\section{Temperature-dependent enthalpy and entropy in the upper growth temperature of III--V compounds}

The thermodynamic upper temperature for growing a III--V compound from beams of group-III atoms and group-V dimers has a closed form if the enthalpy and entropy of evaporation are taken to be independent of temperature. This appendix locates that assumption in the derivation, obtains the first correction when it is dropped, and evaluates the correction for a model of InAs under In and As$_2$ beams.

\subsection{The zero-growth condition and where the assumption enters}

Three premises are kept throughout. (i) The stoichiometric solid is the sole condensed phase, and its Gibbs energy is taken at the standard pressure $p^\circ$. (ii) The vapour is ideal and consists of group-III atoms and group-V dimers. (iii) Every arriving particle joins the surface, which is in equilibrium with the solid at the substrate temperature $T$.

The reaction is written in the direction of evaporation, for InAs
\begin{equation}
\mathrm{InAs(s)} \rightleftharpoons \mathrm{In(g)} + \tfrac12\,\mathrm{As_2(g)} .
\label{eq:reaction}
\end{equation}
The symbol $\Delta$ means gases minus solid, at $p^\circ$ and per mole of formula units. The equilibrium constant is
\begin{equation}
K(T)=\exp\left[-\frac{\Delta H(T)-T\,\Delta S(T)}{RT}\right].
\label{eq:K}
\end{equation}
The equivalent pressure of a flux $J_i$ of particles of mass $m_i$ is defined as the pressure of a gas at the substrate temperature that delivers this flux. By the Hertz--Knudsen relation, the equivalent pressures and their dimensionless product are
\begin{equation}
p_i=J_i\sqrt{2\pi m_i k_B T},\qquad
\Pi=\frac{p_{\mathrm{III}}}{p^\circ}\left(\frac{p_{\mathrm{V_2}}}{p^\circ}\right)^{1/2}.
\label{eq:Pi}
\end{equation}

By premise (iii) and detailed balance, the surface emits fluxes $J_i^{e}$ whose equivalent pressures obey the law of mass action: their product, formed as in Eq.~\eqref{eq:Pi}, equals $K$. Stoichiometry fixes the net growth rate, in formula units per area and time, as $r=J_{\mathrm{III}}-J_{\mathrm{III}}^{e}=2(J_{\mathrm{V_2}}-J_{\mathrm{V_2}}^{e})$. Eliminating the emitted fluxes gives
\begin{equation}
\left(1-\frac{r}{J_{\mathrm{III}}}\right)\left(1-\frac{r}{2J_{\mathrm{V_2}}}\right)^{1/2}=\frac{K(T)}{\Pi}.
\label{eq:rate}
\end{equation}
As long as both emitted fluxes are positive, the left side decreases with $r$, and it equals one at $r=0$. The crystal therefore grows for $K<\Pi$ and evaporates for $K>\Pi$. The van 't Hoff equation, $d\ln K/dT=\Delta H/RT^2$, shows that $K$ rises with temperature where $\Delta H>0$. At prescribed $\Pi$, growth then stops at the temperature for which $K=\Pi$:
\begin{equation}
T_{\max}=\frac{\Delta H(T_{\max})}{\Delta S(T_{\max})-R\ln\Pi}.
\label{eq:implicit}
\end{equation}

Equation~\eqref{eq:implicit} contains the unknown on both sides. The assumption under study enters at this step: $\Delta H$ and $\Delta S$ are replaced by their values $\Delta H_0$ and $\Delta S_0$ at a reference temperature $T_0$. The result is the closed form
\begin{equation}
T_1=\frac{\Delta H_0}{\Delta S_0-R\ln\Pi}.
\label{eq:T1}
\end{equation}
Since $d\Delta H/dT=\Delta C_p$ and $d\Delta S/dT=\Delta C_p/T$, the replacement amounts to setting the heat capacity of the gaseous products equal to that of the solid between $T_0$ and $T_{\max}$.

\subsection{The first correction}

For nonzero $\Delta C_p$, Kirchhoff's relations give
\begin{equation}
\Delta H(T)=\Delta H_0+\int_{T_0}^{T}\Delta C_p\,dT',\qquad
\Delta S(T)=\Delta S_0+\int_{T_0}^{T}\frac{\Delta C_p}{T'}\,dT' .
\label{eq:kirchhoff}
\end{equation}
The reaction Gibbs energy becomes $\Delta H_0-T\Delta S_0-W(T)$, where
\begin{equation}
\begin{split}
W(T)&=T\,[\Delta S(T)-\Delta S_0]-[\Delta H(T)-\Delta H_0]\\
&=\int_{T_0}^{T}\Delta C_p(T')\left(\frac{T}{T'}-1\right)dT' .
\end{split}
\label{eq:W}
\end{equation}
Thus $K$ is its constant-coefficient value multiplied by $\exp(W/RT)$. Differentiation gives $W'=\Delta S(T)-\Delta S_0$ and $W''=\Delta C_p/T$, so both $W$ and $W'$ vanish at $T_0$.

The condition $K=\Pi$ now reads $\Delta H_0-T(\Delta S_0-R\ln\Pi)=W(T)$. By Eq.~\eqref{eq:T1} the bracket equals $\Delta H_0/T_1$, and hence
\begin{equation}
T_{\max}=T_1\left[1-\frac{W(T_{\max})}{\Delta H_0}\right].
\label{eq:fixed}
\end{equation}
To order the corrections, multiply $\Delta C_p$, and with it $W$, by a parameter $\lambda$, and insert $T_{\max}=T_1+\lambda\,\delta T_1+\lambda^2\delta T_2+\dots$ into Eq.~\eqref{eq:fixed}. The terms linear in $\lambda$ give the first correction,
\begin{equation}
\delta T_1=-\frac{T_1\,W(T_1)}{\Delta H_0}
=-\frac{T_1}{\Delta H_0}\int_{T_0}^{T_1}\Delta C_p(T')\left(\frac{T_1}{T'}-1\right)dT' .
\label{eq:first}
\end{equation}
The quadratic terms give the next one,
\begin{equation}
\delta T_2=q\,\delta T_1,\qquad
q=-\frac{T_1W'(T_1)}{\Delta H_0}=-\frac{\Delta S(T_1)-\Delta S_0}{\Delta S_0-R\ln\Pi}.
\label{eq:second}
\end{equation}
Their ratio is, in magnitude, the change in reaction entropy divided by the denominator of Eq.~\eqref{eq:T1}.

The weight $T_1/T'-1$ in Eq.~\eqref{eq:first} is positive for $T_0<T'<T_1$. A negative $\Delta C_p$ on this interval therefore raises the upper temperature. The first line of Eq.~\eqref{eq:W} splits the shift into an enthalpy part and an entropy part,
\begin{equation}
\delta T_1=\frac{T_1}{\Delta H_0}\,[\Delta H(T_1)-\Delta H_0]-\frac{T_1^2}{\Delta H_0}\,[\Delta S(T_1)-\Delta S_0].
\label{eq:split}
\end{equation}
For negative $\Delta C_p$ the first part is negative although the sum is positive. Correcting the enthalpy while leaving the entropy at $\Delta S_0$ thus gives a shift of the wrong sign.

The correction also depends on the distance from the reference temperature. The Taylor expansion of $W$ about $T_0$ begins at second order, so that
\begin{equation}
\delta T_1\simeq-\frac{T_1\,\Delta C_p(T_0)}{\Delta H_0}\,\frac{(T_1-T_0)^2}{2T_0}
\label{eq:near}
\end{equation}
to leading order in $T_1-T_0$.

If the fluxes are held fixed instead of the equivalent pressures, Eq.~\eqref{eq:Pi} gives $\Pi(T)=\Pi(T_1)(T/T_1)^{3/4}$. Here $T_1$ satisfies Eq.~\eqref{eq:T1} with $\Pi=\Pi(T_1)$. The zero-growth condition becomes $\Delta H_0(1-T/T_1)+\tfrac34RT\ln(T/T_1)=W(T)$, and linearising the left side about $T_1$ yields
\begin{equation}
\delta T_1^{J}=-\frac{T_1\,W(T_1)}{\Delta H_0-\tfrac34RT_1},
\label{eq:flux}
\end{equation}
for $\Delta H_0>\tfrac34RT_1$.

\subsection{A model for the heat capacities}

The gases translate classically, and the dimer is a classical rigid rotor with one harmonic vibration and one electronic level. Translation and rotation contribute $\tfrac52R$ to $C_p$ for the atom and $\tfrac72R$ for the dimer, which makes $\tfrac{17}{4}R$ for the products of Eq.~\eqref{eq:reaction}. The atom has one excited electronic level, whose degeneracy is $g$ times that of its ground level.

The solid is harmonic, with $C_p=C_V$ and six modes per formula unit. Two modes are placed at the transverse optical (TO) frequency, one at the longitudinal optical (LO) frequency, and three at a single frequency representing the acoustic branches. All are taken to be independent of wave vector and temperature. Each wavenumber $\tilde\nu$ defines a temperature $\theta=hc\tilde\nu/k_B$. With $y=\theta/T$, the molar heat capacities of an oscillator and of the two-level system are
\begin{equation}
C_{\mathrm{osc}}=R\left[\frac{y/2}{\sinh(y/2)}\right]^2,\qquad
C_{\mathrm{el}}=R\,\frac{g\,y^2e^{-y}}{(1+g\,e^{-y})^2}.
\label{eq:C}
\end{equation}
Labelling the oscillators d (dimer), TO, LO and ac (acoustic), we have
\begin{equation}
\Delta C_p=\tfrac{17}{4}R+C_{\mathrm{el}}+\tfrac12C_{\mathrm d}-2C_{\mathrm{TO}}-C_{\mathrm{LO}}-3C_{\mathrm{ac}} .
\label{eq:dC}
\end{equation}

Because $W$ is linear in $\Delta C_p$, it is a sum with the same weights. A constant heat capacity $R$ contributes
\begin{equation}
W_{\mathrm c}(T)=R\left[T\ln\frac{T}{T_0}-(T-T_0)\right].
\label{eq:Wc}
\end{equation}
A set of levels with partition function $z_j$ has molar energy $u_j=RT^2\,d\ln z_j/dT$ and entropy $R\ln z_j+u_j/T$. Inserting these into the first line of Eq.~\eqref{eq:W} gives
\begin{equation}
W_j(T)=RT\ln\frac{z_j(T)}{z_j(T_0)}-\left(\frac{T}{T_0}-1\right)u_j(T_0).
\label{eq:Wj}
\end{equation}
With energies counted from the lowest level, an oscillator has $z=1/(1-e^{-y})$ and $u=R\theta/(e^{y}-1)$, and the two-level system has $z=1+g\,e^{-y}$ and $u=Rg\theta/(e^{y}+g)$. The total is
\begin{equation}
W=\tfrac{17}{4}W_{\mathrm c}+W_{\mathrm{el}}+\tfrac12W_{\mathrm d}-2W_{\mathrm{TO}}-W_{\mathrm{LO}}-3W_{\mathrm{ac}} .
\label{eq:Wsum}
\end{equation}

In the limit of classical oscillators and an unpopulated excited level, Eq.~\eqref{eq:dC} reduces to $\Delta C_p=(\tfrac{17}{4}+\tfrac12-6)R=-\tfrac54R$. The correction then contains no spectroscopic parameter:
\begin{equation}
\delta T_1^{\mathrm{cl}}=\frac54\,\frac{RT_1}{\Delta H_0}\left[T_1\ln\frac{T_1}{T_0}-(T_1-T_0)\right].
\label{eq:classical}
\end{equation}

\subsection{Size of the correction for InAs under In and As$_2$ beams}

We take equivalent pressures of 0.0001 Pa for In and 0.001 Pa for As$_2$, with $p^\circ$ equal to 100000 Pa, so that $\ln\Pi=-29.93$. The reference temperature is $T_0=300$ K. The optical wavenumbers of InAs are compiled room-temperature values (arXiv:1704.04770): 217.4 cm$^{-1}$ for TO and 238.5 cm$^{-1}$ for LO.

The remaining parameters are assumed. They are $\Delta H_0=400$ kJ/mol, $\Delta S_0=220$ J/(mol K), an acoustic wavenumber of 100 cm$^{-1}$, a dimer wavenumber of 400 cm$^{-1}$, and an atomic level at 2200 cm$^{-1}$ with $g=2$. The results below rest on these values and are those of the model. Equation~\eqref{eq:T1} gives $T_1=853.1$ K.

The sign of the shift follows from bounds on Eq.~\eqref{eq:dC}. Each $C_{\mathrm{osc}}$ lies between zero and $R$ and rises with temperature. The electronic term is positive and has a single maximum, of $0.762\,R$, at the root of $2/y=\tanh[(y-\ln g)/2]$. For $T\ge T_0$ the heat capacity of the solid is at least its value at $T_0$, which is $5.67\,R$. Hence
\begin{equation}
-\tfrac74R<\Delta C_p<-0.16\,R\qquad(T\ge T_0).
\label{eq:bounds}
\end{equation}
Within these bounds, $\Delta C_p/R$ equals $-1.04$ at $T_0$ and $-0.61$ at $T_1$. The lower bound keeps $\Delta H$ positive between $T_0$ and 1000 K, so $K=\Pi$ has at most one root there. The upper bound makes $-W$ positive and increasing above $T_0$. By Eq.~\eqref{eq:fixed}, the root then lies above $T_1$, and the full shift exceeds $\delta T_1$.

Table~\ref{tab:terms} lists the terms of Eq.~\eqref{eq:Wsum} and their shares in Eq.~\eqref{eq:first}. The gas terms lower the upper temperature, and the solid terms raise it by a larger amount.

\begin{table}[h]
\centering
\caption{Weighted contributions to $W(T_1)$ and to the first correction in the InAs model.}
\label{tab:terms}
\begin{tabular}{lrr}
\hline
Degrees of freedom & $W(T_1)$ (kJ/mol) & $\delta T_1$ (K)\\
\hline
Gas translation and rotation & $11.96$ & $-25.51$\\
Electronic level of the atom & $0.34$ & $-0.72$\\
Dimer vibration & $1.20$ & $-2.57$\\
Optical modes of the solid & $-8.03$ & $17.12$\\
Acoustic modes of the solid & $-8.36$ & $17.82$\\
\hline
Total & $-2.88$ & $6.15$\\
\hline
\end{tabular}
\end{table}

The first correction is $\delta T_1=6.15$ K, or 0.72\% of $T_1$. It is the same shift as would follow from raising $\Delta H_0$ by 2.88 kJ/mol in Eq.~\eqref{eq:T1}. Its enthalpy and entropy parts in Eq.~\eqref{eq:split} are $-8.96$ K and $15.11$ K. The classical limit, Eq.~\eqref{eq:classical}, gives the larger value 7.50 K. From it the electronic level removes 0.72 K, and the quantisation of the oscillators removes a further 0.64 K.

Equation~\eqref{eq:second} gives $q=0.0177$ and $\delta T_2=0.11$ K. Solving Eq.~\eqref{eq:fixed} numerically gives $T_{\max}=859.4$ K, a shift of 6.26 K, of which the first correction supplies 98.2\%. At fixed fluxes, Eq.~\eqref{eq:flux} gives a first correction of 6.23 K.

The relative change in $K$ exceeds the relative change in temperature, because Eq.~\eqref{eq:first} implies $W(T_1)/RT_1=-(\Delta H_0/RT_1)\,\delta T_1/T_1$, with $\Delta H_0/RT_1=56.4$. At $T_1$ the corrected ratio is $K/\Pi=\exp[W(T_1)/RT_1]=0.666$. With masses of 114.82 amu for In and 149.84 amu for As$_2$, Eq.~\eqref{eq:Pi} gives incident fluxes at $T_1$ of 0.842 and 7.37 nm$^{-2}$\,s$^{-1}$, respectively. Equation~\eqref{eq:rate} then yields $r/J_{\mathrm{III}}=0.328$. At the temperature where the closed form places the end of growth, the model still incorporates about a third of the arriving indium.

Moving the reference temperature towards $T_{\max}$ reduces the correction. For a reference of 800 K, Eq.~\eqref{eq:kirchhoff} gives an enthalpy of 396.1 kJ/mol and an entropy of 212.0 J/(mol K) in the same model. With these as $\Delta H_0$ and $\Delta S_0$, Eq.~\eqref{eq:near} predicts a correction of 0.026 K. The closed form then lies 0.025 K below the numerical root, compared with 6.26 K for the reference at 300 K.

The plot below shows the shift $T_{\max}-T_1$ against the reference temperature at fixed $\ln\Pi=-29.93$, with $\Delta H_0$ and $\Delta S_0$ taken from the same model at each reference, so that $T_{\max}$ stays at 859.4 K. The first correction, Eq.~\eqref{eq:first}, follows the numerical result closely over the whole range, and both vanish quadratically as the reference approaches $T_{\max}$. The leading-order form, Eq.~\eqref{eq:near}, is accurate near $T_{\max}$ but overestimates the shift for a reference far below it.

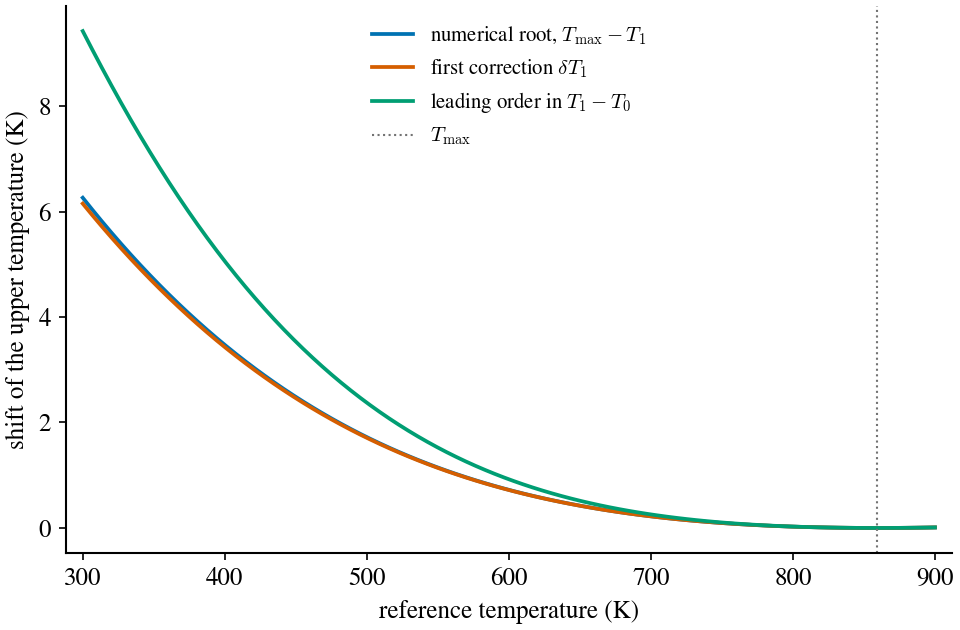

